\textbf{Student:} Here is my attempt, marked wrong, at the largest current-length product that keeps the saturated resistance rise of a Cu/Ta line within $f=10$ percent. Why does it fail?

\textbf{Lecturer:} State your premises and steps.

\textbf{Student:} A line of length $L$, blocked at both ends, starts stress-free, with a full-section void of vanishing length at the cathode, $x=0$. Temperature and total current are constant; $j$ is the magnitude of the core current density. The stress $\sigma$ is hydrostatic, positive in tension. With core resistivity $\rho_m$, effective charge $-|Z^*|e$ and atomic volume $\Omega$, the force on an atom toward the anode is $|Z^*|e\rho_m j+\Omega\,d\sigma/dx$. It vanishes at steady state:
\begin{equation}\label{eq:balance}
\frac{d\sigma}{dx}=-G,\qquad G=\frac{|Z^*|e\rho_m j}{\Omega}.
\end{equation}
Atoms are conserved, so I set the mean stress to zero, and declare failure when the cathode reaches the nucleation stress $\sigma_c$:
\begin{equation}\label{eq:fault}
\sigma=G\left(\frac{L}{2}-x\right),\qquad \sigma(0)=\sigma_c\qquad\mbox{(wrong here)}.
\end{equation}
My limit is therefore
\begin{equation}\label{eq:nuc}
(jL)_{\mathrm{nuc}}=\frac{2\Omega\sigma_c}{|Z^*|e\rho_m}\qquad\mbox{(wrong as the resistance limit)}.
\end{equation}

\textbf{Lecturer:} The symptom is that your answer contains neither $f$ nor the liner. Halving the allowed rise would change nothing.

\textbf{Student:} But the forces balance and the atoms are conserved!

\textbf{Lecturer:} Equation~(\ref{eq:balance}) stands. The faulty line is~(\ref{eq:fault}), which describes a void-free line. Zero mean stress leaves no room for the atoms that leave a growing void.

\textbf{Student:} Surely staying below the nucleation product is safe anyway?

\textbf{Lecturer:} It keeps a void-free line's steady tension below $\sigma_c$. Your void already exists. Neglecting capillarity, its free surface imposes $\sigma(0)=0$, so $\sigma=-Gx$. Define the modulus $B$ so that adding a small fraction $\theta$ of atoms produces the stress $-B\theta$. For a saturated void length $\ell\ll L$, conservation gives
\begin{equation}
\ell=\int_0^L\frac{-\sigma}{B}\,dx=\frac{GL^2}{2B}.
\end{equation}
Let $r_m$ and $r_l$ be the core and liner resistances per unit length, and treat conduction as one-dimensional. Intact sections have $r_0=r_mr_l/(r_m+r_l)$, so $R_0=r_0L$. Along the void the liner carries the whole current:
\begin{equation}
\frac{\Delta R_{\mathrm{sat}}}{R_0}=\frac{(r_l-r_0)\ell}{r_0L}=\frac{r_l}{r_m}\frac{\ell}{L}=\frac{r_l}{r_m}\frac{|Z^*|e\rho_m jL}{2\Omega B}.
\end{equation}
Setting this equal to $f$ gives
\begin{equation}
(jL)_{\max}=f\,\frac{r_m}{r_l}\,\frac{2\Omega B}{|Z^*|e\rho_m}.
\end{equation}

\textbf{Student:} That is still a limit on $jL$. How far off was I?

\textbf{Lecturer:} By the factor
\begin{equation}
\frac{(jL)_{\mathrm{nuc}}}{(jL)_{\max}}=\frac{r_l}{r_m}\frac{\sigma_c}{fB}.
\end{equation}
Assume rigid walls, making $B$ the bulk modulus $(C_{11}+2C_{12})/3$. Copper's compiled room-temperature values (Blaschke), $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa, give $B=137$~GPa. For our model line, also assume $r_l/r_m=400$, $|Z^*|=1$, $\rho_m=25$~ohm\,nm, $\Omega=0.012$~nm$^3$ and $\sigma_c=100$~MPa.

The model's limit is 2050~A/cm; yours is 5990~A/cm, too high by a factor of 2.92. At your product the void occupies 0.0730 percent of the length, consistent with $\ell\ll L$, yet the resistance rises by 29.2 percent instead of 10.

\textbf{Student:} So the slip must overestimate the allowed current?

\textbf{Lecturer:} It does when $r_l/r_m>fB/\sigma_c$, here 137. With a liner conductive enough to fall below that ratio, Eq.~(\ref{eq:nuc}) instead rejects currents whose voids would saturate within the failure limit.

The true limit $(jL)_{\max}$ falls inversely with $r_l/r_m$ while your $(jL)_{\mathrm{nuc}}$ stays flat, so for $f=10$ percent they cross at 137, and our model line at 400 lies on the side where you allow too much current. The plot holds $B=137$~GPa, $\sigma_c=100$~MPa, $|Z^*|$, $\rho_m$ and $\Omega$ at our model's values. Tightening $f$ to 5 percent halves both the true limit and the crossover ratio, yet leaves your product untouched.

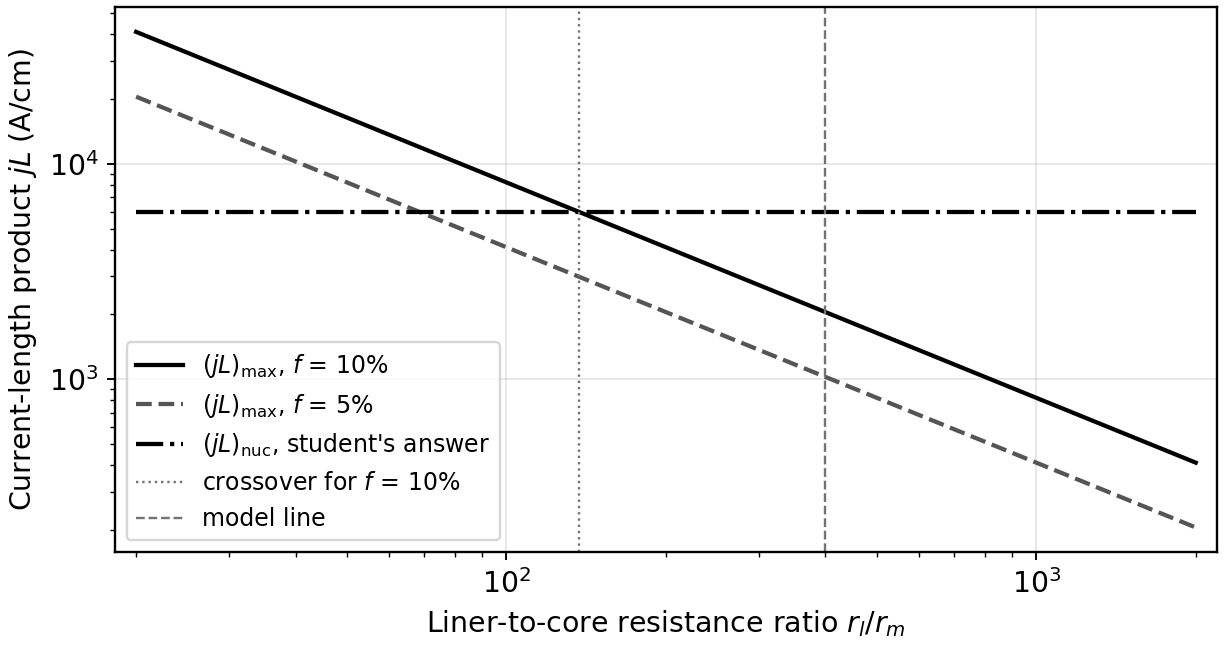

